Bond percolation on the Bethe lattice: coordination and bond probability from cluster data

[Beside "each bond is open with probability p"]
The network is a model wiring metal: sites are atoms, and each bond is intact ("open") independently with probability p. The Bethe approximation replaces it by an infinite tree with z ≥ 3 bonds at every site. Write b = z − 1. S is the mean number of sites in the cluster of a chosen site, itself included; P is the probability that this cluster is infinite.

[Beside the data]
These values are made up for this exercise, with independent standard errors. Runs A and B use the same tree but different p; A lies below threshold, B above. Neither z nor either p is disclosed.

Run A, mean number of open bonds at a site: m = 0.7202 ± 0.0005
Run A, mean cluster size, from separate samples: S = 3.116 ± 0.003
Run B, infinite-cluster probability: P = 0.379 ± 0.002

Find z, p_A, p_B and the threshold p_c.

[Beside "S = (1+p)/(1−(z−1)p)"]
At distance n ≥ 1 there are z b^(n−1) sites, each joined to the chosen site by one path, which is open with probability p^n. For bp < 1 the geometric sum gives

S = 1 + zp/(1 − bp) = (1 + p)/(1 − bp).

It diverges at p = 1/b as (1 + p)/[b(1/b − p)], so γ = 1.

[Beside "p_c = 1/(z−1)": which root Q?]
Let Q_n be the probability that no open path of n bonds starts through a given bond and leads outward. Then Q_0 = 0 and Q_(n+1) = 1 − p + p Q_n^b: the bond is closed, or it is open and all b onward branches fail. The right side increases with Q, so the sequence climbs to the smallest root of

Q = 1 − p + pQ^b.

The right side is strictly convex and equals 1 at Q = 1, with slope bp there. For bp ≤ 1 the smallest root is therefore 1; for bp > 1 it is below 1. Hence p_c = 1/b. All z branches must be finite for a finite cluster, so P = 1 − Q^z. In site percolation the chosen site must also be occupied, which gives p(1 − Q^z) instead. For z = 3 and p ≥ 1/2, Q = (1 − p)/p.

[Beside run A: two data, two unknowns]
Since m = zp, the series reads S − 1 = m/(1 − m + p). Solving,

p = mS/(S − 1) − 1,  1/z = p/m = S/(S − 1) − 1/m.

The data give p_A = 0.0606 and z = 11.89.

[Beside "±": z and p share their errors]
Differentiate with respect to the data themselves, since p and m are correlated in z = m/p:

∂p/∂m = S/(S − 1),  ∂p/∂S = −m/(S − 1)²
∂z/∂m = −1/p²,  ∂z/∂S = [z/(S − 1)]².

To first order, independent errors add in squares:

σ_p² = [S σ_m/(S − 1)]² + [m σ_S/(S − 1)²]²
σ_z² = (σ_m/p²)² + [z/(S − 1)]⁴ σ_S².

Thus σ_p = 0.0009 and σ_z = 0.17. The integer 12 lies within one standard error of the estimate; 11 and 13 are each more than four away. Take z = 12, so b = 11 and p_c = 1/11 = 0.0909.

[Beside run A again: what the integer buys]
With z fixed, each datum gives p separately:

p = m/z, with error σ_m/z
p = (S − 1)/(1 + bS), with error zσ_S/(1 + bS)².

The two values, 0.06002 and 0.05998, agree within their combined error. Weighting each by its inverse squared error gives p_A = 0.05999 ± 0.00002. Fixing z has reduced the error by a factor of 37.

[Beside "P = 1 − Q^z": invert without a root search]
From P one has Q = (1 − P)^(1/z), and the equation for Q is linear in p:

p = (1 − Q)/(1 − Q^b).

Dividing dp/dQ by dP/dQ = −zQ^b gives

dp/dP = [1 − bpQ^(b−1)]/[zQ^b(1 − Q^b)].

Run B yields p_B = 0.1100 ± 0.0001.

[Beside "β = 1"]
Put Q = 1 − ε. Then p = 1/b + (b − 1)ε/(2b) + … and P = zε + …, so just above threshold

P ≈ [2bz/(b − 1)](p − p_c).

This is β = 1. The slope dp/dP tends to the finite value (b − 1)/(2bz), so a fixed error in P gives a finite error in p at threshold.

P leaves zero at p_c with a finite slope, then bends away below the linear law. Both are plotted against p for the tree with z = 12, together with run B. At p_B the linear law would give P = 0.50, well above the measured 0.379.

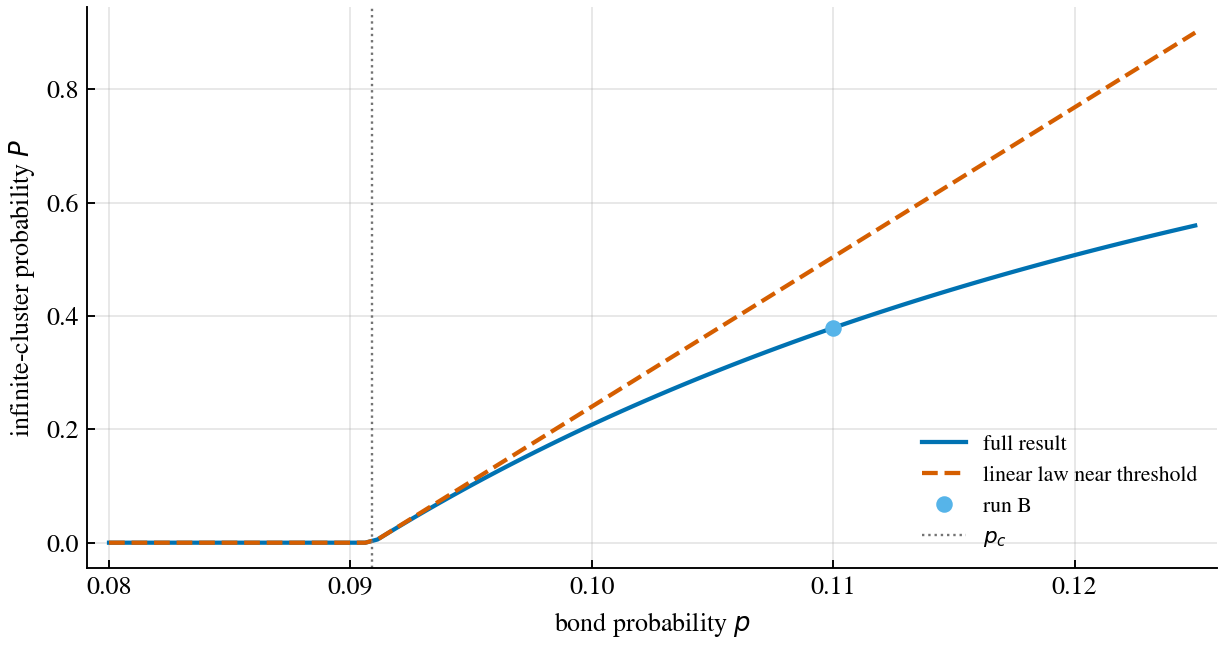

[Beside "z = 12 as an estimate for fcc"]
An fcc site also has 12 nearest neighbours. An infinite cluster there needs an open self-avoiding path of every length n from some site. At most z b^(n−1) such paths start at a site, so the probability of one being open is at most z b^(n−1)p^n, which vanishes as n → ∞ if bp < 1. The tree value 1/11 is thus a lower bound on the fcc threshold.

With the fcc bond threshold given as 0.120, the ratio to the tree value is 1.32. The inferred p_B lies between the two thresholds: the tree has an infinite cluster with P = 0.379, while the fcc lattice at the same p has none. Reading 0.120 as a tree threshold would return z = 1 + 1/p_c = 9.33, not 12.